# Photoelectron band width of an aqueous halide ion in a continuum model

## Problem

A halide ion in an aqueous bath at $T$ = 300 K is photoionised, $\mathrm{X^-\to X+e^-}$. Model the ion as a point charge at the centre of a non-polarisable spherical cavity of fixed radius $a$. Model the liquid as a linear, local dielectric with the Debye relative permittivity

$$\varepsilon(s)=\varepsilon_\infty+\frac{\varepsilon_\mathrm{st}-\varepsilon_\infty}{1+s\tau_D},$$

where $s$ is the variable of the Laplace transform $\hat y(s)=\int_0^\infty y(t)\,e^{-st}\,dt$. The following parameters are assumed round values, so the results belong to the model and not to a particular halide.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Cavity radius | $a$ | 0.2 nm |
| Detachment energy of the free ion | $I_0$ | 3.5 eV |
| Static permittivity | $\varepsilon_\mathrm{st}$ | 80 |
| Electronic permittivity | $\varepsilon_\infty$ | 1.8 |
| Debye time | $\tau_D$ | 8 ps |

The premises are these:

- The solvent nuclei move classically, and the solvent electrons follow the solute charge instantly.
- The gap $\Delta E=H_n-H_i$ is the energy of the neutral state $n$ minus that of the ionic state $i$ at the same nuclear configuration. At equilibrium in either state it is a stationary Gaussian process.
- The photoelectron leaves at once. Its energy is counted from rest in vacuum, with the surface potential of the liquid set to zero.
- There is one final electronic state, the transition strength is constant, and there is no lifetime or instrumental broadening.

Find:

**(a)** the reorganisation energy, the vertical and adiabatic detachment energies and the Stokes shift;

**(b)** the solvation function and the mean gap 0.3 ps after ionisation;

**(c)** the full width at half maximum of the photoelectron band, also for a second assumed radius of 0.25 nm;

**(d)** the relaxation time when a point dipole in the cavity changes instead of the charge.

SI units are used, with elementary charge $e$, vacuum permittivity $\varepsilon_0$ and thermal energy $k_BT$.

## Solution

### Step 1. Gaussian statistics link the shift to the variance

Let the gap in state $i$ have the Gaussian distribution $P_i(x)$, with mean $\mu_i$ and variance $\sigma^2$. The mean $\mu_i$ is the vertical detachment energy. The adiabatic detachment energy $\Delta G$ is the free-energy difference between the two equilibrated states.

The Boltzmann weights of the two states differ by the factor $e^{-\Delta E/k_BT}$, so

$$P_n(x)=P_i(x)\,e^{-(x-\Delta G)/k_BT}.$$

Completing the square shows that $P_n$ is a Gaussian with the same variance. Its normalisation and its mean give

$$\Delta G=\mu_i-\frac{\sigma^2}{2k_BT},\qquad \mu_n=\mu_i-\frac{\sigma^2}{k_BT}.$$

Define the reorganisation energy as $\lambda=\mu_i-\Delta G$. Define the Stokes shift as $\mu_i-\mu_n$: the mean energy needed to detach the electron, minus the mean energy released on reattaching it vertically to the relaxed neutral atom. Then

$$\sigma^2=2\lambda k_BT,\qquad \mu_i-\mu_n=2\lambda. \tag{1}$$

### Step 2. Relaxation follows the equilibrium fluctuations

With $\delta E$ the deviation of the gap from its equilibrium mean, the solvation function is

$$S(t)=\frac{\langle\delta E(0)\,\delta E(t)\rangle}{\sigma^2},\qquad S(0)=1.$$

Just after ionisation the solvent moves under $H_n$ but still has the distribution of state $i$. That distribution is the one of state $n$ weighted by $e^{\delta E(0)/k_BT}$. For jointly Gaussian variables $A$ and $B$ of zero mean, $\langle Ae^B\rangle/\langle e^B\rangle=\langle AB\rangle$. Taking $A=\delta E(t)$ and $B=\delta E(0)/k_BT$ in state $n$ gives the relaxing mean gap

$$\overline{\Delta E}(t)=\mu_n+\frac{\sigma^2}{k_BT}\,S(t)=\mu_n+2\lambda S(t). \tag{2}$$

### Step 3. The continuum supplies $\lambda$ and $S(t)$

By Gauss's law, a central charge $q$ induces the bound charge $-\chi q$ on the cavity wall. This produces at the centre the reaction potential

$$\hat\phi(s)=-\frac{\chi(s)\,\hat q(s)}{4\pi\varepsilon_0a},\qquad \chi(s)=1-\frac1{\varepsilon(s)}.$$

Write $\chi_0=1-1/\varepsilon_\mathrm{st}$ and $\chi_\infty=1-1/\varepsilon_\infty$, and define the energy scale $E_B=e^2/(8\pi\varepsilon_0a)$.

The instantaneous part $\chi_\infty$ contributes the charging energy $\int_0^q\phi\,dq'=-\chi_\infty q^2/(8\pi\varepsilon_0a)$, which lowers the ion by $\chi_\infty E_B$. The remainder, $\chi(s)-\chi_\infty$, produces a slow potential $\phi_\mathrm{slow}$ that stays frozen while $q$ jumps from $-e$ to $0$. The gap is therefore

$$\Delta E=I_0+\chi_\infty E_B+e\,\phi_\mathrm{slow}.$$

At equilibrium the mean of $e\phi_\mathrm{slow}$ is $2(\chi_0-\chi_\infty)E_B$ around the ion and zero around the neutral atom. By Eq. (1) the difference is $2\lambda$, so

$$\lambda=E_B\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_\mathrm{st}}\right),\qquad \Delta G=I_0+\chi_0E_B. \tag{3}$$

The charge step has the transform $e/s$. The resulting change in the mean gap has the transform $-2E_B[\chi(s)-\chi_\infty]/s$. By Eq. (2) the same change has the transform $2\lambda[\hat S(s)-1/s]$. Equating the two, and noting that $1-s\hat S$ is the transform of $-dS/dt$, gives

$$\int_0^\infty\left(-\frac{dS}{dt}\right)e^{-st}\,dt=\frac{\chi(s)-\chi_\infty}{\chi_0-\chi_\infty}. \tag{4}$$

The reverse charge step leads to the same equation for state $i$, so both states share one $S(t)$.

For the Debye permittivity,

$$\chi(s)-\chi_\infty=\frac{\varepsilon_\mathrm{st}-\varepsilon_\infty}{\varepsilon_\infty(\varepsilon_\mathrm{st}+\varepsilon_\infty s\tau_D)}.$$

The right side of Eq. (4) then becomes $1/(1+s\tau_L)$, and inversion gives

$$S(t)=e^{-t/\tau_L},\qquad \tau_L=\frac{\varepsilon_\infty}{\varepsilon_\mathrm{st}}\,\tau_D. \tag{5}$$

### Step 4. From $S(t)$ to the band

Let $E$ be the binding energy, that is, the photon energy minus the kinetic energy of the photoelectron. For a classical fluctuating gap and constant transition strength, Kubo's line-shape formula gives the band as the Fourier transform of the mean phase factor $\langle\exp[-(i/\hbar)\int_0^t\delta E\,dt']\rangle$. For a Gaussian process this mean is $e^{-g(t)}$, where $g$ is half the variance of the phase. Hence

$$I(E)\propto\int_0^\infty\cos\!\left[\frac{(E-\mu_i)t}{\hbar}\right]e^{-g(t)}\,dt, \tag{6}$$

$$g(t)=\frac{\sigma^2}{\hbar^2}\int_0^t(t-t')S(t')\,dt'=\kappa^2\left(\frac t{\tau_L}-1+e^{-t/\tau_L}\right),$$

with $\kappa=\sigma\tau_L/\hbar$. As $\kappa\to\infty$ at fixed $\sigma t/\hbar$, $g$ tends to $\sigma^2t^2/(2\hbar^2)$. In this slow-solvent limit the band is the Gaussian $P_i(E)$, with the full width at half maximum

$$W=\sqrt{8\ln2}\;\sigma=4\sqrt{\lambda k_BT\ln2}. \tag{7}$$

### Step 5. Numbers

**(a) Energies.** The energy scale is

$$E_B=\frac{e^2/(4\pi\varepsilon_0)}{2a}=\frac{1.440\ \mathrm{eV\,nm}}{2\times 0.2\ \mathrm{nm}}=3.60\ \mathrm{eV}.$$

Equation (3) gives

$$\lambda=3.60\ \mathrm{eV}\times 0.543=1.955\ \mathrm{eV},$$

$$\Delta G=3.5\ \mathrm{eV}+0.9875\times 3.60\ \mathrm{eV}=7.055\ \mathrm{eV}.$$

The band is centred at the vertical detachment energy $\mu_i=\Delta G+\lambda$ = **9.01 eV**. The relaxed gap is $\mu_n=\Delta G-\lambda$ = 5.10 eV, and the Stokes shift is $2\lambda$ = **3.91 eV**.

**(b) Relaxation.** From Eq. (5), $S(t)$ decays exponentially with

$$\tau_L=\frac{1.8}{80}\times 8\ \mathrm{ps}=0.180\ \mathrm{ps}.$$

At $t$ = 0.3 ps, Eq. (2) gives

$$\overline{\Delta E}=5.10\ \mathrm{eV}+3.91\ \mathrm{eV}\times 0.189=5.84\ \mathrm{eV}.$$

**(c) Band width.** From Eq. (1),

$$\sigma=\sqrt{2\times 1.955\ \mathrm{eV}\times 0.02585\ \mathrm{eV}}=0.318\ \mathrm{eV},$$

and Eq. (7) gives $W$ = **0.749 eV**. The parameter of the slow-solvent limit is

$$\kappa=\frac{318\ \mathrm{meV}\times 0.180\ \mathrm{ps}}{0.658\ \mathrm{meV\,ps}}=86.9.$$

Numerical integration of Eq. (6) at this $\kappa$ gives a width of 0.746 eV, which is 0.40 % below the Gaussian value.

Equations (3) and (7) give $W\propto\sqrt{T/a}$ at fixed permittivities, independent of $I_0$ and $\tau_D$. The larger ion, with radius 0.25 nm, has $\lambda$ = 1.56 eV and a narrower band, $W$ = **0.670 eV**.

The plot below shows the Gaussian bands for both radii at $T$ = 300 K, each scaled to its peak, together with the full line shape of Eq. (6) for $a$ = 0.2 nm. At $\kappa$ = 86.9 the full line shape can hardly be told from its Gaussian limit. Increasing the radius to 0.25 nm narrows the band and moves its centre from 9.01 eV to 7.91 eV.

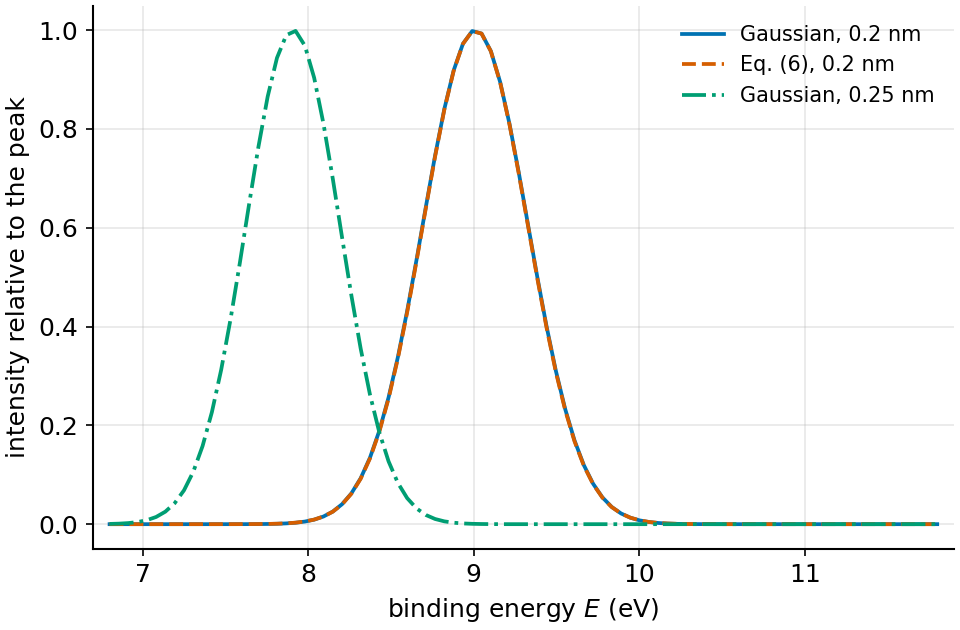

**(d) Dipole.** A non-polarisable point dipole $m$ at the centre of the cavity feels Onsager's reaction field $f\,m/(4\pi\varepsilon_0a^3)$, where

$$f(\varepsilon)=\frac{2(\varepsilon-1)}{2\varepsilon+1}=1-\frac{3}{2\varepsilon+1}.$$

The gap is linear in the slow part of this field, so Eq. (4) holds with $f$ in place of $\chi$. The factor 3 cancels in the ratio, which leaves the ionic result with $\varepsilon$ replaced by $2\varepsilon+1$. The solvation function is again exponential, with

$$\tau_\mathrm{dip}=\frac{2\varepsilon_\infty+1}{2\varepsilon_\mathrm{st}+1}\,\tau_D=0.229\ \mathrm{ps},$$

which lies between $\tau_L$ and $\tau_D$.